DIFFUSION LENGTH FROM A CONSTANT SURFACE PHOTOVOLTAGE

Conventions. I take a p-type wafer whose illuminated surface lies at x = 0, with x counted into the wafer. A depletion layer fills 0 < x < W, and neutral material lies beyond it. In the neutral part I use z = x − W. The excess electron concentration is Δn(z), and Δn_W is its value at the depletion edge z = 0. The photon flux Φ (per area and time) meets a surface of reflectivity R, so F = Φ(1 − R) enters the wafer. The absorption coefficient is α, and each absorbed photon makes one electron-hole pair. The elementary charge is q > 0.

The target is the Goodman relation: if the photovoltage is held fixed while α is varied, F is a straight line in 1/α, and the line reaches F = 0 at 1/α = −L, where L is the electron diffusion length.

PROBLEM 1. Does equal photovoltage mean equal Δn_W?

I assume that the net surface charge is unchanged by the light, that no field exists outside the wafer, and that both quasi-Fermi levels are flat across the depletion layer. Carriers obey Boltzmann statistics. Show that the photovoltage then fixes Δn_W.

Solution. Let ψ be the potential relative to the depletion edge, ψ_s > 0 its surface value, and y = qψ_s/kT. At the edge the concentrations are p_W = p₀ + Δn_W and n_W = n₀ + Δn_W, where p₀ and n₀ are the dark values. Neutrality at the edge fixes the acceptor charge, so inside the layer, with t = qψ/kT,

ρ = −q[p_W(1 − e^(−t)) + n_W(e^t − 1)].

I multiply Poisson's equation ψ″ = −ρ/ε by ψ′ and integrate from the edge, where the field vanishes, to the surface. This gives the surface field E_s:

E_s² = (2kT/ε) H,
H = p_W(e^(−y) + y − 1) + n_W(e^y − y − 1).

Gauss's law ties E_s to the surface charge, so H keeps its dark value under light. Its two partial derivatives are

∂H/∂Δn_W = e^y + e^(−y) − 2 = (1 − e^(−y))(e^y − 1),
∂H/∂y = (1 − e^(−y))(p_W + n_W e^y).

With H constant,

dy/dΔn_W = −(e^y − 1)/(p_W + n_W e^y).

H vanishes at y = 0, so a constant positive H keeps y positive and the derivative negative. I define the photovoltage as the loss of band bending, V = (kT/q)(y_dark − y). It rises strictly with Δn_W. For a given wafer and surface charge, one V therefore belongs to one Δn_W and one band bending, whatever the wavelength.

PROBLEM 2. How many electrons does the neutral region deliver?

Take a neutral region that extends to z → ∞, with low injection, no field, and constant diffusion coefficient D and lifetime τ. Find the electron flux that arrives at the depletion edge.

Solution. Light that reaches z has been weakened by the factor e^(−α(W + z)). The steady state, with L² = Dτ, is

D Δn″ − D Δn/L² + F α e^(−αW) e^(−αz) = 0.

I need only the flux at z = 0, so I avoid the full profile. I multiply by the weight w = e^(−z/L), which satisfies w″ = w/L², and integrate over z. Two integrations by parts turn the first two terms into

D[wΔn′ − w′Δn] taken from 0 to ∞ = −D Δn′(0) − (D/L) Δn_W.

The upper limit contributes nothing because Δn and Δn′ stay bounded while w and w′ vanish. The source term gives

F e^(−αW) ∫₀^∞ α e^(−αz) e^(−z/L) dz = F e^(−αW) αL/(1 + αL).

The flux toward the surface is D Δn′(0), so

D Δn′(0) = F e^(−αW) αL/(1 + αL) − (D/L) Δn_W.

The weight e^(−z/L) has a direct meaning. If the edge were held at Δn_W = 0, it would be the probability that an electron made at depth z reaches the edge. The second term is the flux that an edge concentration Δn_W sends back into the bulk.

PROBLEM 3. What sets Δn_W?

The surface and the depletion layer together consume electrons at the rate S Δn_W per area. This defines the effective recombination velocity S ≥ 0 at the depletion edge. I assume that this loss depends on the carrier concentrations in the layer and not on where the photons were absorbed. Find Δn_W.

Solution. Electrons enter the layer in two ways: from the neutral region, and by absorption inside the layer itself. The second supply is

∫₀^W F α e^(−αx) dx = F(1 − e^(−αW)).

In the steady state supply equals loss:

S Δn_W = D Δn′(0) + F(1 − e^(−αW)).

I insert the flux of Problem 2 and collect the terms in Δn_W:

(S + D/L) Δn_W = F[1 − e^(−αW) + e^(−αW) αL/(1 + αL)]
= F[1 − e^(−αW)/(1 + αL)].

If αW ≪ 1 and W ≪ L, the supply from inside the layer, about FαW, is small beside the bulk supply FαL/(1 + αL): their ratio is αW + W/L. To leading order

Δn_W = F αL/[(1 + αL)(S + D/L)].

S may well change with the band bending. By Problem 1 a fixed photovoltage fixes both the band bending and Δn_W, so S is then the same number at each wavelength.

PROBLEM 4. Where does the line cross the axis, and what does W do to it?

Hold V fixed. Find F as a function of 1/α, first for a thin depletion layer and then with the leading correction in W.

Solution. Solving the thin-layer result for F gives

F = Δn_W (S + D/L)(1 + αL)/(αL)
= [Δn_W (S + D/L)/L] (1/α + L).

The bracket does not contain α. F is linear in 1/α, and its extrapolation vanishes at 1/α = −L. S enters the slope and leaves the intercept alone. Two readings F₁ and F₂ at absorption lengths u₁ = 1/α₁ and u₂ = 1/α₂ are enough:

F₁/F₂ = (u₁ + L)/(u₂ + L), hence L = (F₁u₂ − F₂u₁)/(F₂ − F₁).

A common calibration factor in F cancels here. A reflectivity that changes with wavelength does not cancel, which is why F and not Φ must be plotted.

Now I keep W. The full result of Problem 3 reads

F = Δn_W (S + D/L)(1 + αL)/(1 + αL − e^(−αW)).

To second order in W the last denominator is α(L + W) − α²W²/2, and therefore, to the same order,

F = [Δn_W (S + D/L)/(L + W)] [1/α + L + (1 + αL)W²/(2(L + W))].

The slope changes at first order in W/L, because L is replaced by L + W. The intercept length changes at second order, through the last term: the electrons made inside the depletion layer raise the supply, but to first order in W they preserve the ratio that determines L.

PROBLEM 5. When is the wafer thick enough?

Let the neutral region end at z = d, at a back face that holds Δn = 0. Find the new collection factor and identify the conditions on d.

Solution. I repeat Problem 2 with a weight that vanishes at the back face:

w = sinh((d − z)/L)/sinh(d/L), w(0) = 1, w′(0) = −coth(d/L)/L.

Both w and Δn vanish at z = d, so that end contributes nothing, and

D Δn′(0) = F e^(−αW) η − (D/L) coth(d/L) Δn_W,
η = ∫₀^d α e^(−αz) w(z) dz.

Writing the hyperbolic sine as two exponentials and integrating each, I find

∫₀^d e^(−αz) sinh((d − z)/L) dz = [α sinh(d/L) − (1/L) cosh(d/L) + (1/L) e^(−αd)]/(α² − 1/L²).

After division by sinh(d/L) and multiplication by α,

η = αL[αL − coth(d/L) + e^(−αd)/sinh(d/L)]/(α²L² − 1),

with the value at αL = 1 taken as a limit. For d ≫ L the hyperbolic cotangent tends to 1 and the last term in the bracket tends to 0. Then η → αL/(1 + αL), and Problem 2 is recovered.

The condition d ≫ 1/α has a separate origin. A fraction e^(−αd) of the light that enters the neutral region reaches the back face. Light reflected there would be a second source, absent from the equation of Problem 2. Requiring d ≫ 1/α removes it.

With the depletion layer included, the balance for the finite wafer is

[S + (D/L) coth(d/L)] Δn_W = F[1 − e^(−αW)(1 − η)].

At fixed photovoltage the left side is constant, so F is proportional to 1/[1 − e^(−αW)(1 − η)]. I will use this form to test the straight-line analysis.

PROBLEM 6. Two silicon wafers, one contaminated with iron

Wafer A is a reference. Wafer B is the same in doping and background recombination but contains dissolved iron. Both are at 300 K, have 10¹⁵ cm⁻³ acceptors and a neutral thickness of 700 µm. The wavelengths run from 800 nm to 980 nm. I choose five of them such that 1/α = k u₀ with k = 1 to 5, where u₀ = 20 µm is an assumed step of the model. The entering flux F that restores the chosen photovoltage of each wafer is given in units of 10¹³ cm⁻² s⁻¹:

k | wafer A | wafer B
1 | 3.41 | 8.03
2 | 3.79 | 9.96
3 | 4.21 | 12.05
4 | 4.59 | 13.97
5 | 5.00 | 16.02

Find the two diffusion lengths and check the premises.

Solution. I fit F = A + Bk by least squares. The mean of k is 3, and the squared deviations from it add up to 10, so

B = [2(F₅ − F₁) + F₄ − F₂]/10,
A = (mean of F) − 3B,
L = u₀A/B.

Wafer A gives L_A = 151 µm, and wafer B gives L_B = 60.1 µm. The iron-bearing wafer has the steeper line and the shorter intercept.

The line of wafer B crosses F = 0 much closer to 1/α = 0 than the line of wafer A, although it climbs 5.0 times as steeply. The plot shows the tabulated fluxes against 1/α for u₀ = 20 µm, with the photovoltage of each wafer held fixed, and the two fitted lines extended to negative 1/α. Only the crossings at −L_A and −L_B have a meaning on that side, since no absorption length is negative.

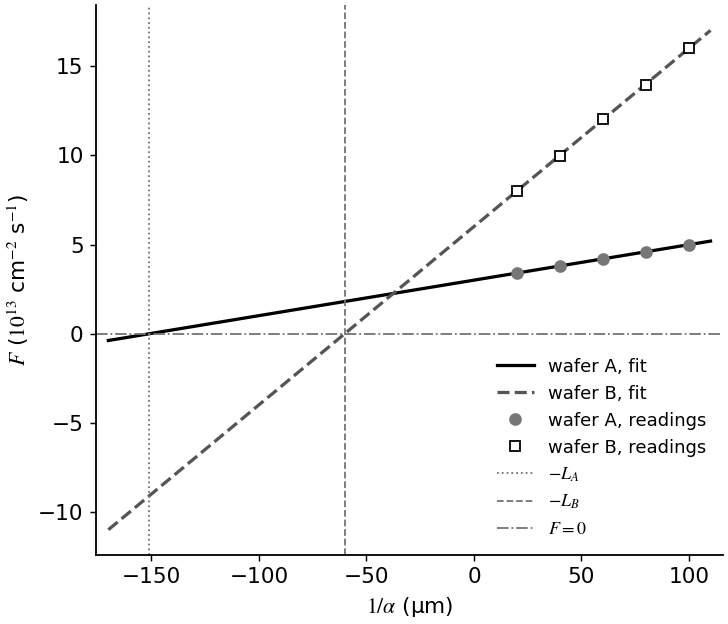

Photon energy. The compiled gap of silicon is 1.12 eV at 300 K (Wing 2021). The photons carry between 1.27 eV and 1.55 eV. Each exceeds the gap and none reaches twice the gap, so the energy balance permits one pair per photon and not two.

Depletion width. I assume a band bending of 0.5 V, which is more than ten thermal voltages kT/q, and treat the layer as fully depleted. With the compiled static dielectric constant 11.7 at 300 K (Ioffe Institute),

W = √(2 ε_r ε₀ ψ_s/(q N_A)) = 0.804 µm.

The largest αW, at k = 1, is 0.0402, and W/L_B is 0.0134. Problem 7 computes the effect of W on the fitted lengths, together with that of the finite thickness.

Injection level. The slope of F against 1/α is Δn_W(S + D/L)/L. Since S ≥ 0, it follows that Δn_W ≤ (slope) L²/D. With an assumed D = 30 cm²/s the bounds are 1.51 × 10¹⁰ cm⁻³ for wafer A and 1.20 × 10¹⁰ cm⁻³ for wafer B. Both lie below the acceptor concentration by more than a factor of 10000, as low injection requires.

Thickness. The ratio d/L is 4.63 for wafer A and 11.6 for wafer B. At k = 5 a fraction 9.12 × 10⁻⁴ of the light entering the neutral region reaches the back face.

PROBLEM 7. How much does the straight line distort L?

Use the finite-wafer balance of Problem 5 to test the two fitted lengths.

Solution. I set L in the model equal to the fitted value, compute 1/[1 − e^(−αW)(1 − η)] at the five absorption lengths, and fit a line by the same formulas. The constant in front of F multiplies A and B alike and drops out of A/B. If the thin-layer, thick-wafer line held without correction, the fit would return the length I put in.

For wafer A the fit returns a length that differs from the input by 0.084 percent. For wafer B the difference is 0.050 percent. Within this model the finite depletion width and the finite thickness together change either length by less than half a percent.

PROBLEM 8. How much iron is active?

Assume that each active iron centre captures excess electrons with the rate coefficient c = 5 × 10⁻⁷ cm³/s, that each capture ends in recombination, and that this channel acts independently of the background. Find the concentration N of active centres in wafer B, taking wafer A as free of them.

Solution. Independent channels add their rates:

1/τ_B = 1/τ_A + cN.

Since L² = Dτ and D is the same in both wafers,

N = (D/c)(1/L_B² − 1/L_A²).

The recombination rates D/L² are 1.31 × 10⁵ s⁻¹ for wafer A and 8.30 × 10⁵ s⁻¹ for wafer B. Their difference, divided by c, gives

N = 1.40 × 10¹² cm⁻³.

This concentration belongs to the model, since it rests on the assumed absorption lengths, D and c. Its dependence on them is explicit: N is proportional to D/c, and it scales as 1/u₀² because both fitted lengths are proportional to u₀. The surface recombination velocity was never needed. It could even differ between the two wafers, because it affects each slope and leaves each intercept in place.